\section*{Question}

I want to model a source of sulfur vapour for growing a sulfide film. Solid sulfur sits in a closed, evacuated cell at temperature $T$, and my model of the vapour contains all the molecules $\mathrm{S}_2, \mathrm{S}_3, \dots, \mathrm{S}_8$. For a vapour with one kind of molecule I would plot $\ln P$ against $1/T$ and read an enthalpy from the slope. Here the total pressure $P$ is a sum over seven species, and the composition of the vapour changes with temperature.

Which enthalpy does the slope give? Is it per mole of atoms or per mole of molecules? And do I need extra terms for the changing composition and for the reactions among the molecules in the gas?

\section*{Answer}

The slope gives the mean of the enthalpies of formation of the vapour molecules from the solid, weighted by their mole fractions in the vapour:
\begin{equation}
\frac{d\ln P}{d(1/T)}=-\frac{1}{R}\sum_n x_n\,\Delta H_n .
\label{eq:result}
\end{equation}
It is an enthalpy per mole of vapour molecules. No extra term is needed for the changing composition or for the gas reactions. The derivation follows for a general solid M; for your cell, M is S and $n$ runs from 2 to 8.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The solid is pure M. It is in equilibrium with a vapour that consists of a finite set of species $\mathrm{M}_n$, and no other gas is present.
\item The vapour is an ideal gas mixture. Species $n$ has mole fraction $x_n>0$ and partial pressure $P_n=x_nP$, so that $\sum_n P_n=P$.
\item The molar volume of the solid is set to zero. Its chemical potential $\mu_s$ is then a function of $T$ alone.
\end{enumerate}

A mole of the solid means a mole of atoms M. The standard pressure is $P^\circ$, and $\mu_n^\circ(T)$ is the chemical potential of pure ideal gas $\mathrm{M}_n$ at $P^\circ$. The reaction
\begin{equation}
n\,\mathrm{M(s)}\rightleftharpoons \mathrm{M}_n\mathrm{(g)}
\label{eq:reaction}
\end{equation}
forms one mole of molecules $\mathrm{M}_n$. Its enthalpy is
\begin{equation}
\Delta H_n=H_n-nH_s ,
\label{eq:dH}
\end{equation}
where $H_n$ is the enthalpy of one mole of $\mathrm{M}_n$ gas and $H_s$ that of one mole of atoms in the solid. The enthalpy of an ideal gas does not depend on pressure, so $\Delta H_n$ is a function of $T$ alone.

\subsection*{Step 1: equilibrium of each species with the solid}

Let the system hold $N_s$ moles of solid and $N_n$ moles of each vapour species. At fixed $T$ and $P$,
\begin{equation}
dG=\mu_s\,dN_s+\sum_n\mu_n\,dN_n .
\end{equation}
Let reaction \eqref{eq:reaction} advance by $d\xi$ for one chosen $n$. Then $dN_s=-n\,d\xi$ and $dN_n=d\xi$, while the other amounts stay fixed, and
\begin{equation}
dG=(\mu_n-n\mu_s)\,d\xi .
\end{equation}
All amounts are positive, so $d\xi$ may have either sign. At the minimum of $G$ the bracket must therefore vanish:
\begin{equation}
\mu_n=n\mu_s\qquad\text{for every } n .
\label{eq:eq}
\end{equation}

This also settles the gas reactions. For two species $m$ and $n$, equation \eqref{eq:eq} gives $n\mu_m=nm\mu_s=m\mu_n$, which is the equilibrium condition of
\begin{equation}
n\,\mathrm{M}_m\mathrm{(g)}\rightleftharpoons m\,\mathrm{M}_n\mathrm{(g)} .
\end{equation}
The enthalpy of this reaction is $mH_n-nH_m=m\Delta H_n-n\Delta H_m$, because the terms in $H_s$ cancel. It is fixed by the enthalpies in \eqref{eq:result}, and adding it separately would count it twice.

\subsection*{Step 2: the partial pressures}

In an ideal mixture,
\begin{equation}
\mu_n=\mu_n^\circ(T)+RT\ln\frac{P_n}{P^\circ}.
\end{equation}
Inserting this in \eqref{eq:eq} and solving for the logarithm gives
\begin{equation}
\ln\frac{P_n}{P^\circ}=-\frac{\mu_n^\circ-n\mu_s}{RT}.
\label{eq:pn}
\end{equation}
By premise 3 the right side depends on $T$ alone. The temperature thus fixes every partial pressure, and with them the total pressure and the composition.

\subsection*{Step 3: the slope for one species}

For either chemical potential on the right of \eqref{eq:pn}, write $\mu$, with molar entropy $S=-d\mu/dT$ and molar enthalpy $H=\mu+TS$. Then
\begin{equation}
\frac{d}{dT}\left(\frac{\mu}{T}\right)=-\frac{S}{T}-\frac{\mu}{T^2}=-\frac{H}{T^2}.
\end{equation}
Since $d(1/T)=-dT/T^2$, this is the Gibbs--Helmholtz relation
\begin{equation}
\frac{d(\mu/T)}{d(1/T)}=H .
\end{equation}
Applied to both terms of \eqref{eq:pn}, it yields
\begin{equation}
\frac{d\ln P_n}{d(1/T)}=-\frac{H_n-nH_s}{R}=-\frac{\Delta H_n}{R}.
\label{eq:single}
\end{equation}
Each partial pressure obeys its own Clausius--Clapeyron equation.

\subsection*{Step 4: the slope of the total pressure}

Write $u=1/T$. Differentiating $P=\sum_nP_n$ and dividing by $P$ gives
\begin{equation}
\frac{d\ln P}{du}=\frac1P\sum_n\frac{dP_n}{du}
=\sum_n\frac{P_n}{P}\,\frac{d\ln P_n}{du}
=\sum_n x_n\frac{d\ln P_n}{du}.
\end{equation}
Equation \eqref{eq:single} turns the last sum into \eqref{eq:result}. With the abbreviation
\begin{equation}
\bar H=\sum_n x_n\Delta H_n ,
\end{equation}
the slope is $-\bar H/R$.

The composition was free to change in this step. To see where its change went, write $\ln P_n=\ln P+\ln x_n$, differentiate, multiply by $x_n$ and sum:
\begin{equation}
\sum_n x_n\frac{d\ln P_n}{du}=\frac{d\ln P}{du}+\sum_n\frac{dx_n}{du}.
\end{equation}
The last sum is zero because the mole fractions add up to 1. The composition does change, but its contributions to the slope cancel.

\subsection*{Per mole of molecules or per mole of atoms?}

The Clapeyron equation gives the same slope by a second route and shows how the two enthalpies are related. One mole of vapour molecules contains
\begin{equation}
\bar n=\sum_n n\,x_n
\end{equation}
moles of atoms. Per mole of atoms, the vapour has enthalpy $\sum_nx_nH_n/\bar n$ and volume $RT/(P\bar n)$. The changes on vaporisation, per mole of atoms, are therefore
\begin{equation}
\Delta h=\frac{\sum_n x_nH_n}{\bar n}-H_s=\frac{\bar H}{\bar n},
\qquad
\Delta v=\frac{RT}{P\bar n},
\end{equation}
where the solid contributes no volume by premise 3. The Clapeyron equation for two phases of one component then reads
\begin{equation}
\frac{dP}{dT}=\frac{\Delta h}{T\,\Delta v}=\frac{P\bar H}{RT^2}.
\end{equation}
The factor $\bar n$ cancels. Dividing by $P$ and using $dT=-T^2\,d(1/T)$ recovers \eqref{eq:result}. To obtain the enthalpy per mole of atoms, divide the $\bar H$ found from the slope by $\bar n$.

\subsection*{The changing composition bends the plot}

The composition enters the second derivative. From $\ln x_n=\ln P_n-\ln P$,
\begin{equation}
\frac{dx_n}{du}=-\frac{x_n}{R}\left(\Delta H_n-\bar H\right).
\label{eq:dx}
\end{equation}
On heating, $u$ falls, so species with $\Delta H_n$ above the mean gain mole fraction. Let $\Delta C_n=d\Delta H_n/dT$, which gives $d\Delta H_n/du=-T^2\Delta C_n$. Differentiating \eqref{eq:result} once more and inserting \eqref{eq:dx},
\begin{equation}
\frac{d^2\ln P}{du^2}
=\frac{1}{R^2}\sum_n x_n\left(\Delta H_n-\bar H\right)^2
+\frac{T^2}{R}\sum_n x_n\Delta C_n .
\label{eq:curv}
\end{equation}
Here $\sum_nx_n(\Delta H_n-\bar H)\Delta H_n$ was replaced by the sum of squares, since $\sum_nx_n(\Delta H_n-\bar H)\bar H=0$.

If the $\Delta H_n$ are constant, the second sum vanishes. The plot of $\ln P$ against $1/T$ is then convex as soon as two species differ in $\Delta H_n$, and it lies above each of its tangents except at the point of contact.

\subsection*{Numbers for a model vapour from S$_2$ to S$_8$}

Take constant enthalpies $\Delta H_n$ and constant standard entropies $\Delta S_n$ of reaction \eqref{eq:reaction}. Then $\mu_n^\circ-n\mu_s=\Delta H_n-T\Delta S_n$, and \eqref{eq:pn} becomes
\begin{equation}
P_n=P^\circ\exp\left(\frac{\Delta S_n}{R}-\frac{\Delta H_n}{RT}\right).
\end{equation}
The values of $\Delta H_n$ and $\Delta S_n$ in the table are assumed parameters, so the results belong to this model and are not measured properties of sulfur. The condensed phase is taken to be solid at both temperatures used. The mole fractions hold at 380 K with a standard pressure of 100 kPa.

\begin{center}
\begin{tabular}{cccc}
\hline
Species & $\Delta H_n$ (kJ/mol) & $\Delta S_n$ (J/(mol K)) & $x_n$ (percent)\\
\hline
S$_2$ & 130 & 165 & 0.0020\\
S$_3$ & 140 & 175 & 0.0003\\
S$_4$ & 145 & 180 & 0.0001\\
S$_5$ & 110 & 150 & 0.1825\\
S$_6$ & 105 & 170 & 9.8464\\
S$_7$ & 115 & 185 & 2.5247\\
S$_8$ & 100 & 175 & 87.4440\\
\hline
\end{tabular}
\end{center}

The total pressure is 2.84 Pa. Weighting the second column with the last gives $\bar H=$ 100.9 kJ per mole of vapour molecules. Hence $\bar H/R$ is 12.13 thousand kelvin, and the slope of $\ln P$ against $1/T$ is the negative of this.

A mean vapour molecule contains $\bar n=$ 7.772 atoms. The enthalpy of vaporisation per mole of sulfur atoms is therefore $\bar H/\bar n=$ 12.98 kJ/mol.

Now cool the cell to 360 K. Extending the tangent from 380 K predicts that the pressure falls to a fraction
\begin{equation}
\exp\left[-\frac{\bar H}{R}\left(\frac1{T'}-\frac1T\right)\right]
\end{equation}
of its first value, where $T'$ is the lower temperature. This fraction is 0.16965. Summing the seven partial pressures anew at $T'$ gives 0.16984. The sum lies above the tangent, as \eqref{eq:curv} requires for constant and unequal $\Delta H_n$.

The pressure summed over the seven species is compared here with the pressure on the tangent, as a percentage excess at each cell temperature $T'$. The tangent stays fixed at 380 K, the $\Delta H_n$ and $\Delta S_n$ keep their values from the table, and the condensed phase is taken to be solid throughout. The excess is zero at the point of contact and grows ever faster on cooling, with 0.11 percent reached at 360 K.

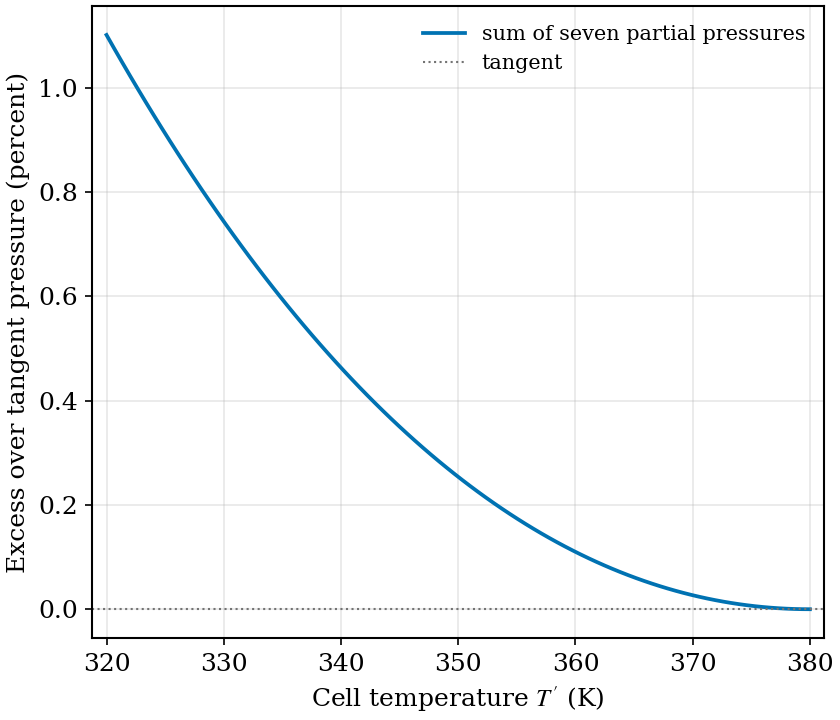

